# Flat or round? Drop curvature in the Ilkovic equation

A mercury drop growing at the tip of a capillary is an electrode whose area increases while ions diffuse towards it. The Ilkovic equation gives its diffusion-limited current by treating the surface as an expanding plane. This tutorial drops that assumption and follows the first correction into a measurement of Mn²⁺ at several mercury column heights.

## The model

A process rinse, taken here as a model solution, contains Mn²⁺ at bulk concentration $C^*$. The premises are:

- The drop is a sphere with a fixed centre, fed at a constant mass rate $m$. With mercury density $\rho$, its radius is $r_0=a\,t^{1/3}$, where $a^3=3m/(4\pi\rho)$ and $t$ is the age of the drop.
- The solution is incompressible and moves only radially, pushed outward by the drop.
- Each drop starts in uniform solution, and an inert electrolyte suppresses migration of Mn²⁺ in the electric field.
- Every arriving ion is reduced at once with $n=2$ electrons, so $C=0$ at the surface. Reduction current is counted as positive.

## Where flatness enters

Incompressibility gives the radial velocity $v_r=r_0^2\dot r_0/r^2$. At a distance $x=r-r_0$ from the surface, the velocity relative to the surface is

$$v=\frac{r_0}{3t}\left[\frac{r_0^2}{(r_0+x)^2}-1\right]\approx-\frac{2x}{3t}.$$

The last form keeps the first power of $x/r_0$. It is the convection term of the expanding plane. The planar model also ignores the increase in area from one spherical shell to the next.

Both simplifications can be seen in one place if shells are labelled by the liquid volume they enclose outside the drop. Let

$$q=\frac{r^3-r_0^3}{3}.$$

A liquid element keeps its $q$, so convection disappears from the equation. Since $\partial/\partial r=r^2\,\partial/\partial q$, the spherical diffusion equation becomes

$$\frac{\partial C}{\partial t}=D\,\frac{\partial}{\partial q}\left(r^4\frac{\partial C}{\partial q}\right),\qquad r^4=r_0^4\left(1+\frac{3q}{r_0^3}\right)^{4/3}.$$

**The flat-surface assumption replaces $r^4$ by $r_0^4$.** Define

$$\tau=\int_0^t D\,r_0^4\,dt'=\tfrac37 D\,r_0^4\,t,\qquad \eta=\frac{q}{2\sqrt\tau}.$$

The planar equation is then $\partial C/\partial\tau=\partial^2C/\partial q^2$, with solution $C_0=C^*\operatorname{erf}\eta$. The flux into the drop is $D r_0^2\,\partial C/\partial q$ at $q=0$, which gives

$$J_0=C^*\sqrt{\frac{7D}{3\pi t}}.$$

Multiplying by $nF$ and the area $4\pi r_0^2$ gives the Ilkovic current:

$$i_0=4\pi nFC^*r_0^2\sqrt{\frac{7D}{3\pi t}}\;\propto\; n\,D^{1/2}C^*m^{2/3}t^{1/6}.$$

For an assumed mercury density of 13.55 g/cm³, the prefactor is 708, with current in µA, $D$ in cm²/s, $C^*$ in mM, $m$ in mg/s and $t$ in s.

## The first correction

Now keep one more term: $r^4\approx r_0^4(1+4q/r_0^3)$. The expansion parameter is

$$\varepsilon=\frac{\sqrt\tau}{r_0^3}=\frac{1}{r_0}\sqrt{\frac{3Dt}{7}},$$

which compares the diffusion length with the drop radius. Write $C=C^*[\operatorname{erf}\eta+\varepsilon\,g(\eta)]$ and collect terms of first order in $\varepsilon$. Because $\varepsilon\propto t^{1/6}\propto\tau^{1/14}$, the result is

$$g''+2\eta g'-\tfrac27 g=-\frac{16}{\sqrt\pi}(1-2\eta^2)e^{-\eta^2},\qquad g(0)=g(\infty)=0.$$

A particular solution is the right-hand side multiplied by $-7/44$. The condition at the surface is met by subtracting a decaying solution $u$ of the homogeneous equation:

$$g=\frac{28}{11\sqrt\pi}\left[(1-2\eta^2)e^{-\eta^2}-u(\eta)\right],\qquad
u(\eta)=\frac{\int_0^\infty s^{1/7}e^{-(s+\eta)^2}ds}{\int_0^\infty s^{1/7}e^{-s^2}ds}.$$

The first term in the bracket has zero slope at $\eta=0$, so the extra flux comes from $u'(0)=-2\,\Gamma(15/14)/\Gamma(4/7)$. That flux is $DC^*g'(0)/(2r_0)$. The current to first order is therefore

$$i=4\pi nFC^*\left[r_0^2\sqrt{\frac{7D}{3\pi t}}+\beta D r_0\right],\qquad
\beta=\frac{28}{11\sqrt\pi}\,\frac{\Gamma(15/14)}{\Gamma(4/7)}.$$

Numerically, $\beta$ = 0.8878. The correction is positive: curvature raises the current.

## Averaging over a drop

Let the drop detach at age $t_d$ with radius $r_d$. The planar current grows as $t^{1/6}$, so its mean is $6/7$ of its final value. The correction grows as $t^{1/3}$, so its mean is $3/4$ of its final value. Hence

$$\bar\imath=\underbrace{\frac{24\pi}{7}nFC^*r_d^2\sqrt{\frac{7D}{3\pi t_d}}}_{\bar\imath_0}+\underbrace{3\pi\beta nFDC^*r_d}_{\bar\imath_1}.$$

## Changing the column height

Let $h$ be the effective column height, meaning the height that corresponds to the net driving pressure. Two further premises describe the capillary: $m\propto h$, and the drop detaches at a fixed mass. Then $r_d$ is fixed and $t_d\propto1/h$, so

$$\bar\imath_0\propto\sqrt h,\qquad \bar\imath_1=\text{constant}.$$

To first order, curvature adds a current that does not depend on column height. A plot of $\bar\imath$ against $\sqrt h$ remains straight, but its extrapolation to $h=0$ has a positive intercept $\bar\imath_1$.

For numbers, take $C^*$ = 1 mM and an assumed diffusion coefficient of 7 × 10⁻⁶ cm²/s. At $h$ = 60 cm, the assumed capillary delivers 1.5 mg/s with a drop time of 4 s. The radius at detachment is then 0.473 mm at every height.

| $h$ (cm) | $t_d$ (s) | $\bar\imath_0$ (µA) | $\bar\imath_1$ (µA) | $\bar\imath$ (µA) | $\bar\imath_1/\bar\imath_0$ (%) |
|---:|---:|---:|---:|---:|---:|
| 40 | 6.00 | 4.33 | 0.534 | 4.86 | 12.4 |
| 60 | 4 | 5.30 | 0.534 | 5.83 | 10.1 |
| 80 | 3.00 | 6.12 | 0.534 | 6.65 | 8.74 |

The relative correction falls as $h^{-1/2}$. A taller column shortens the drop time, and the diffusion layer has less time to thicken around a drop of the same final size.

The extrapolation to $h=0$ is drawn here for the mean current against $\sqrt h$, with and without the curvature term, at fixed $C^*$ = 1 mM, $D$ = 7 × 10⁻⁶ cm²/s and $r_d$ = 0.473 mm. The two lines are parallel: the planar one runs through the origin, while the corrected one meets the current axis at $\bar\imath_1$ = 0.534 µA.

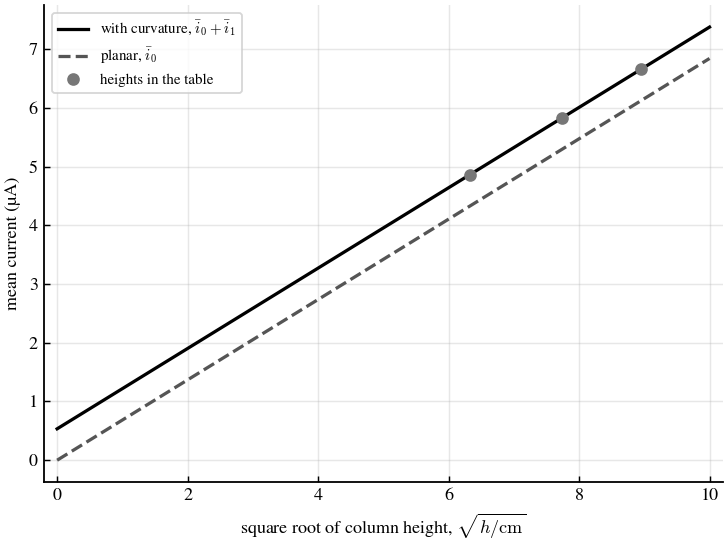

## What this does to the data analysis

**The height exponent.** Let $\delta=\bar\imath_1/\bar\imath_0$. Differentiating the mean current gives

$$\frac{d\ln\bar\imath}{d\ln h}=\frac{1}{2(1+\delta)}.$$

At 60 cm the model's exponent is 0.454, although the current is entirely diffusion-limited. An exponent below $1/2$ therefore does not by itself show that the electrode reaction is slow.

**The diffusion coefficient.** Suppose the corrected current is read with the planar formula. Since $\bar\imath_0\propto D^{1/2}$, the apparent diffusion coefficient is $D(1+\delta)^2$. At 60 cm this is 21.2 % above the value put into the model.

**A remedy using two heights.** The difference between mean currents at heights $h_a$ and $h_b$ contains no $\bar\imath_1$. The slope

$$\frac{\bar\imath(h_b)-\bar\imath(h_a)}{\sqrt{h_b}-\sqrt{h_a}}$$

equals $\bar\imath_0/\sqrt h$. Using this slope in the planar formula removes the first-order curvature error from $D$.